The claim. Under invertible local operators the pure states of three qubits A, B, C form six classes. With normalisation dropped, the representatives are the product state |000⟩, the biseparable state |0⟩(|00⟩ + |11⟩) with its two qubit permutations, and

GHZ = |000⟩ + |111⟩,  W = |001⟩ + |010⟩ + |100⟩.

The last two have all local ranks 2. In the GHZ class the range of the reduced density matrix ρ_BC holds two product vectors (counted up to scale), the tensor rank is 2 and the three-tangle τ is positive. In the W class it holds one, the tensor rank is 3 and τ = 0. W lies in the closure of the GHZ class.

COMMON GROUND

1. Why invertible operators. A state is a nonzero vector ψ = Σ ψ_ijk |ijk⟩ in ℂ²⊗ℂ²⊗ℂ²; vectors written side by side form a tensor product. One branch of a protocol of stochastic local operations and classical communication (SLOCC) applies an operator F = F_A⊗F_B⊗F_C. Conversely, each factor, scaled to operator norm 1, is one outcome of a local measurement, completed by √(1 − F_A†F_A) or its counterpart on B or C.

The local rank of A is the rank of ρ_A, which equals the rank of ψ_ijk read as a 2×4 matrix. F multiplies this matrix from both sides and cannot raise its rank. If two states convert into each other, their local ranks therefore agree. Each factor is then injective on the support of its qubit's density matrix and can be chosen invertible. From here on F is invertible.

2. Why tensor rank is invariant. The tensor rank is the least number of product vectors that sum to ψ. Both F and F⁻¹ send product vectors to product vectors, so neither changes it.

3. Why τ > 0 is a class property. Define 2×2 matrices M₀, M₁ by (M_i)_jk = ψ_ijk, and put

q(x, y) = det(xM₀ + yM₁) = q₀x² + q₁xy + q₂y²,
Det ψ = q₁² − 4q₀q₂,  τ = 4|Det ψ|/⟨ψ|ψ⟩².

Operators on B and C send M_i to F_B M_i F_Cᵀ, multiplying q by det F_B det F_C. An operator on A substitutes (x, y) linearly, multiplying the discriminant by (det F_A)². Hence

Det(Fψ) = (det F_A det F_B det F_C)² Det ψ.  (1)

For GHZ, q = xy and τ = 1. For W, q = −x². For the other four representatives q is x² or zero. So τ vanishes on five of the six.

4. What two terms imply. Let ψ = α₁β₁γ₁ + α₂β₂γ₂. If the two vectors of some qubit are parallel, that qubit has local rank 1. If all three pairs are independent, the local maps sending each pair to |0⟩, |1⟩ take ψ to GHZ. A state with all local ranks 2 thus has tensor rank 2 precisely when it is in the GHZ class.

ROUTE 1: COUNTING PRODUCT VECTORS

5. A local rank equal to 1. That qubit factors off. The Schmidt decomposition of the remaining pair has one term or two, and rescaling the Schmidt vectors gives |00⟩ or |00⟩ + |11⟩. This yields four classes, distinguished by their local ranks (1,1,1), (1,2,2), (2,1,2) and (2,2,1). For the rest of this route all local ranks are 2.

6. Why a quadratic appears. Write ψ = |0⟩m₀ + |1⟩m₁, where m_i has coefficient matrix M_i. Then ρ_BC is proportional to |m₀⟩⟨m₀| + |m₁⟩⟨m₁|, and its range is the plane spanned by m₀ and m₁. A nonzero two-qubit vector is a product precisely when its coefficient matrix is singular. The product vectors in the range are therefore the roots (x : y) of q.

7. Why the count is one or two. Suppose q vanished identically. Then m₀ = β₀γ₀ and m₁ = β₁γ₁ would both be products, and

0 = q(1, 1) = det(β₀, β₁) det(γ₀, γ₁).

Either the β's or the γ's would be parallel, giving B or C local rank 1. So q is a nonzero quadratic form over ℂ. It has two distinct roots if Det ψ ≠ 0 and one double root if Det ψ = 0.

8. Two roots. The two product vectors form a basis of the range. Expanding m₀ and m₁ in it writes ψ as a sum of two products, and note 4 puts ψ in the GHZ class.

9. One root. An operator on A moves the root to (0 : 1), so that M₁ has rank 1. Operators on B and C then make M₁ = diag(1, 0). If M₀ now has rows (s, t) and (u, v),

q = (sv − tu)x² + vxy.

The root is double, so v = 0, and q is nonzero, so tu ≠ 0. The state has become

t|001⟩ + u|010⟩ + (s|0⟩ + |1⟩)|00⟩.  (2)

On A, fix |0⟩ and send s|0⟩ + |1⟩ to |1⟩. Apply diag(1, 1/u) on B and diag(1, 1/t) on C. The result is W, with no free parameter left.

10. Why these two classes differ. F carries the range of ρ_BC onto the new range by F_B⊗F_C, which preserves the number of product vectors. W is therefore outside the GHZ class. By note 4 its tensor rank exceeds 2, and its definition has three terms, so the rank is 3.

11. Closure as a merging of roots. For ε ≠ 0 the state

[(|0⟩ + ε|1⟩)^⊗3 − |000⟩]/ε = W + ε(|011⟩ + |101⟩ + |110⟩) + ε²|111⟩

is in the GHZ class by note 4. Its quadratic is q = −x(x + εy), so Det = ε². As ε → 0 the roots merge and the state tends to W. Applying F to this family reaches every state of the W class as a limit. The reverse approach is impossible, because Det is continuous and vanishes throughout the W class.

ROUTE 2: NEAREST PRODUCT STATE AND TANGENT SPACE

12. Three amplitudes can be removed. Maximise |⟨αβγ|ψ⟩| over unit vectors α, β, γ. The domain is compact, so a maximum exists, and it is positive because product vectors span the space. Local unitaries turn a maximiser into |000⟩. With B and C held at |0⟩, the largest overlap attainable by varying A is √(|ψ₀₀₀|² + |ψ₁₀₀|²). Maximality forces ψ₁₀₀ = 0, and likewise ψ₀₁₀ = ψ₀₀₁ = 0. Every state is thus equivalent to

a|000⟩ + b|011⟩ + c|101⟩ + d|110⟩ + e|111⟩,  a ≠ 0,  (3)

for which Det = a²e² + 4abcd.

13. The case bcd = 0. Permuting qubits permutes b, c, d and preserves the list of six representatives, so take d = 0. If e ≠ 0, the state equals

|00⟩(a|0⟩ − (bc/e)|1⟩) + (1/e)(b|0⟩ + e|1⟩)(c|0⟩ + e|1⟩)|1⟩.

All three pairs are independent, so it is in the GHZ class.

If e = 0 and bc ≠ 0, flipping C gives a|001⟩ + b|010⟩ + c|100⟩, which diagonal operators turn into W. If e = 0 and just one of b, c is nonzero, diagonal operators give a biseparable representative. If b = c = e = 0, the state is a product.

14. The case bcd ≠ 0. Choose Λ with Λ² = a³/(bcd). Divide (3) by a and apply diag(1, Λb/a), diag(1, Λc/a) and diag(1, Λd/a) to A, B and C. This gives

χ(κ) = |000⟩ + |011⟩ + |101⟩ + |110⟩ + κ|111⟩,  κ = eΛ/a.

A ket with n ones has amplitude 1, 0, 1, κ for n = 0, 1, 2, 3. In f^⊗3, with f = |0⟩ + z|1⟩, it has amplitude zⁿ. Let z₁, z₂ be the roots of z² − κz − 1 = 0, so that z₁z₂ = −1 and z₁ + z₂ = κ, and let f₁, f₂ be the corresponding vectors. If κ² ≠ −4 the roots are distinct, and comparing the four amplitudes gives

χ = (z₂ f₁^⊗3 − z₁ f₂^⊗3)/(z₂ − z₁).

Both weights are nonzero and f₁, f₂ are independent, so χ is in the GHZ class.

If κ = ±2i, the double root is z = κ/2 and the amplitudes equal (1 − n)zⁿ. With h = f/3 − z|1⟩ this says

χ = ffh + fhf + hff.

The vectors f and h are independent, and sending them to |0⟩ and |1⟩ on each qubit gives W. Every state has now been brought to one of the six representatives.

15. Why no two representatives are equivalent. Local ranks separate all pairs except GHZ and W. For these, let T(ψ) be the span of the vectors Kψ, where K runs over operators acting on a single qubit. It is the tangent space of the class at ψ. Since FKF⁻¹ again acts on a single qubit, T(Fψ) = F T(ψ), and dim T is a class invariant.

Take K = |i⟩⟨j| on each qubit in turn. From GHZ these operators produce all eight basis kets, so dim T = 8. From W they produce |000⟩, the three kets with a single 1, sums of those three, and the independent vectors

|101⟩ + |110⟩,  |011⟩ + |110⟩,  |011⟩ + |101⟩.

None contains |111⟩, so dim T = 7. There are six classes.

16. The labels and the closure. Note 4 now gives tensor ranks 2 and 3, and (1) gives τ > 0 and τ = 0. For GHZ the range of ρ_BC consists of the vectors x|00⟩ + y|11⟩, which are products when xy = 0: two of them. For W it consists of x(|01⟩ + |10⟩) + y|00⟩, a product when x = 0: one. The map F_B⊗F_C carries these counts through each class. Finally, every state of the W class is Fχ(2i) for some F, and is the limit of the GHZ-class states Fχ(κ) as κ → 2i.

AN ISING RING BY BOTH ROUTES

17. The model. Three ⁸⁷Rb atoms on an equilateral triangle are each modelled by a ground level |0⟩ and a Rydberg level |1⟩. In the rotating frame take

H/ħ = −(Ω/2) Σ X_i − Δ Σ n_i + V Σ n_i n_j,

with Rabi frequency Ω > 0, detuning Δ and pair shift V > 0. Pair sums run over the three bonds, X_i and Z_i are Pauli operators, and n_i = (1 − Z_i)/2. At Δ = V the terms linear in Z_i cancel, leaving the transverse Ising ring

H/ħ = (V/4) Σ Z_i Z_j − (Ω/2) Σ X_i − (3/4)V.

The off-diagonal elements are nonpositive and connect all basis kets. By the Perron–Frobenius theorem the ground state is unique with positive amplitudes, so it is invariant under qubit permutations and under flipping all qubits. Give |000⟩ and |111⟩ amplitude r and the other six kets amplitude 1. With ħE the energy apart from the constant,

Er = (3/4)Vr − (3/2)Ω,  E = −V/4 − Ω(r + 2)/2.

Eliminating E and taking the positive root gives

r = √((1 + V/Ω)² + 3) − (1 + V/Ω),  0 < r < 1.

18. By route 1. Here q = (r − 1)[x² + (r + 1)xy + y²], so

Det = (r − 1)³(r + 3) < 0,  τ = (1 − r)³(r + 3)/(r² + 3)².

The ground state is in the GHZ class for every V > 0. For the assumed model values Ω/2π = 2 MHz and V/2π = 8 MHz, r = 0.292 and τ = 0.123.

If instead all kets with two or more excitations are removed from the model, the same theorem gives a ground state s|000⟩ + W with s > 0. This has the form (2) and is in the W class.

19. By route 2. In the basis |±⟩ = (|0⟩ ± |1⟩)/√2 the Ising ground state already has the form (3), with a = (r + 3)/√2, b = c = d = (r − 1)/√2 and e = 0. So κ = 0, and the state is

(a/2)[(|+⟩ + iη|−⟩)^⊗3 + (|+⟩ − iη|−⟩)^⊗3],  η² = (1 − r)/(r + 3).

The filter diag(η, 1) in this basis has norm 1 and makes the two vectors of each atom orthogonal. Applied to all three atoms it yields GHZ up to local unitaries. The squared norm goes from a²(1 + 3η⁴) to 4a²η⁶, so the success probability is p = 4η⁶/(1 + 3η⁴). For the model values η = 0.464 and p = 0.0350.

Compared with the three-tangle τ of route 1, the success probability p of route 2 is smaller by a factor between 3 and 4 at every pair shift V, plotted here at fixed Ω/2π = 2 MHz. Both fall steeply as V → 0 but stay positive, so the ground state remains in the GHZ class while its conversion to GHZ succeeds ever more rarely. For V ≫ Ω, where r → 0, they level off at τ = 1/3 and p = 1/9.

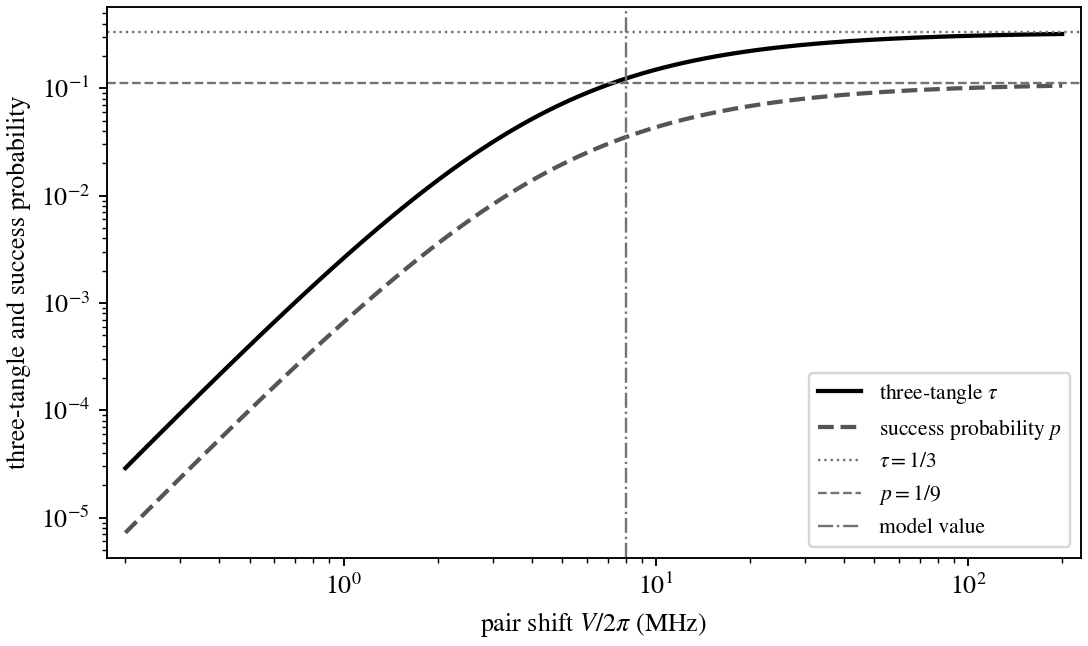

WHAT EACH ROUTE ASSUMES

20. Both routes. The state is pure, a single copy is processed, each party holds one qubit, and any nonzero success probability counts as conversion. The parties are labelled; allowing their exchange would merge the three biseparable classes. Both routes use notes 1 to 4, and neither uses a step of the other.

21. Route 1. It singles out A and uses the Schmidt decomposition. Because B and C are qubits, one determinant decides whether a vector is a product, and that determinant is quadratic. Because A is a qubit, the quadratic has two variables. The existence of its roots rests on the field being ℂ.

22. Route 2. It uses the inner product and compactness to obtain a nearest product state, which need not be unique. Each qubit has a single direction orthogonal to that state's factor, which leaves the five terms of (3). The classes are separated by the dimension of a linear space. The field ℂ enters through Λ and the roots z₁, z₂.

23. Why ℂ cannot be replaced by ℝ. For real states and real operators the factor in (1) is positive, so the sign of Det is preserved. The ring's ground state has Det < 0 and GHZ has Det = 1. They belong to one class over ℂ, yet no real local operators connect them.